# Inverse problem: mobility overestimated by a gated contact

## Data

Two n-channel oxide-semiconductor thin-film transistors differ in channel length alone. All values are made up for this exercise. The gate bias lies on the steep segment below a kink in the short device's transfer curve.

| Quantity | Value |
|---|---|
| Width $W$ | 100 μm |
| Lengths $L_1$, $L_2$ | 10 μm, 30 μm |
| Gate capacitance per area $C_i$ | 100 nF cm⁻² |
| Drain voltage $V_D$ | 0.1 V |
| Gate voltage $V_G$ | 6.0 V |
| Threshold $V_T$, both devices | 1.0 ± 0.1 V |
| Currents $I_1$, $I_2$ | 3.21 μA, 1.38 μA, each ± 1 % |
| $g_m=dI_1/dV_G$ | 1.30 μA V⁻¹ ± 3 % |

The ± values are independent standard errors; the other entries are taken as error-free.

**Find** the mobility $\mu$, the total contact resistance $R_c$ and its logarithmic slope $s=-d\ln R_c/d\ln V$, where $V=V_G-V_T$. Does the transconductance overstate $\mu$?

## Model

Premises: current linear in $V_D$; $\mu$ independent of $V$; $R_c(V)>0$ the same in both devices. With $b=W\mu C_i/L_1$,

$$I_1=\frac{V_D}{r+R_c},\qquad r=\frac{1}{bV}.$$

Differentiate and define $\mu_{app}=L_1g_m/(WC_iV_D)$:

$$q\equiv\frac{\mu_{app}}{\mu}=\frac{1-bV^2\,dR_c/dV}{(1+bVR_c)^2}=\frac{1+s\,bVR_c}{(1+bVR_c)^2}.$$

Setting $q>1$, subtracting 1 from both sides of $1+s\,bVR_c>(1+bVR_c)^2$ and dividing by $bVR_c>0$ gives

$$s>2+bVR_c.$$

The condition $s>2+bVR_c$ is illustrated by plotting $q$ against $bVR_c$, with $s$ held fixed on each curve. For $s=0$ and $s=2$ the transconductance understates $\mu$ at every $bVR_c>0$. For $s=3$ and $s=4$ it overstates $\mu$ until $bVR_c$ reaches $s-2$, where the curve falls back through $q=1$.

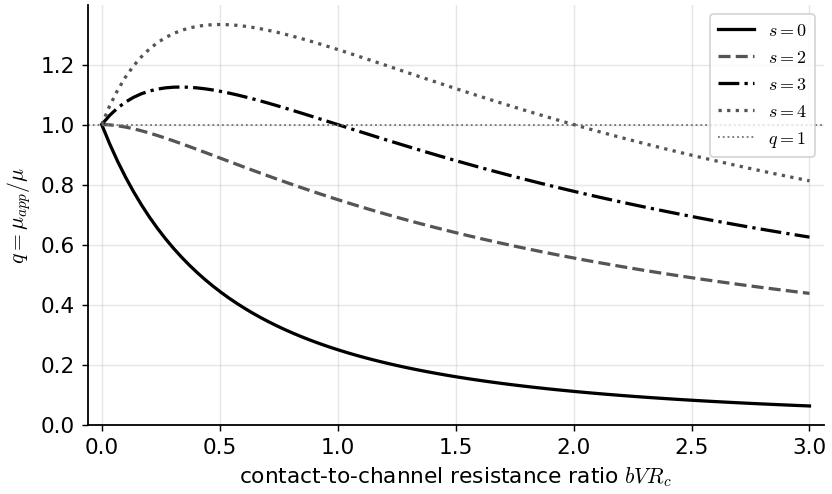

## Inversion

Let $R_j=V_D/I_j$ and $\lambda=L_1/(L_2-L_1)$. Channel resistance scales with length, so

$$r=\lambda(R_2-R_1),\qquad R_c=R_1-r,\qquad \mu=\frac{L_1}{WC_iVr}.$$

Let $n=Vg_m/I_1$. Differentiating $\ln I_1$ gives $n=(r+sR_c)/R_1$, hence

$$s=\frac{nR_1-r}{R_c},\qquad q=\frac{nr}{R_1}.$$

## Errors

Write $\delta_1,\delta_2,\delta_g,\delta_V$ for the relative errors of $I_1,I_2,g_m,V$, and $a=I_2/(I_1-I_2)$. To first order:

$$\frac{d\mu}{\mu}=-\delta_V-a\,\delta_1+(1+a)\,\delta_2$$

$$dR_c=-(1+\lambda)R_1\delta_1+\lambda R_2\delta_2$$

$$\frac{dq}{q}=\delta_g+\delta_V+a\,\delta_1-(1+a)\,\delta_2$$

For $s$, use $s-1=(n-1)R_1/R_c$:

$$ds=\frac{nR_1}{R_c}(\delta_g+\delta_V)+\big[(s-1)(1+\lambda)-(2n-1)\big]\frac{R_1}{R_c}\delta_1-(s-1)\frac{\lambda R_2}{R_c}\delta_2$$

Independent errors: square each term, add, take the root. Collect the terms in each $\delta$ first, since $I_1$ and $I_2$ enter several resistances.

## Results

| Quantity | Value | Standard error |
|---|---|---|
| $\mu$ (cm² V⁻¹ s⁻¹) | 9.68 | 0.27 |
| $R_c$ (kΩ) | 10.50 | 0.59 |
| $s$ | 4.04 | 0.24 |
| $q$ | 1.34 | 0.05 |

- Threshold for overestimation: $2+bVR_c=$ 2.51. The inferred $s$ lies above it.
- Apparent mobility: 13.00 cm² V⁻¹ s⁻¹, larger than $\mu$.
- $s$ and its threshold share data, so their errors are correlated. Test $q$ against 1 instead: $(q-1)/\sigma_q=$ 6.3, where $\sigma_q$ is the standard error of $q$.

Within the model, the transconductance overstates the mobility by more than three standard errors: the falling contact resistance adds more to $g_m$ than the series resistance removes.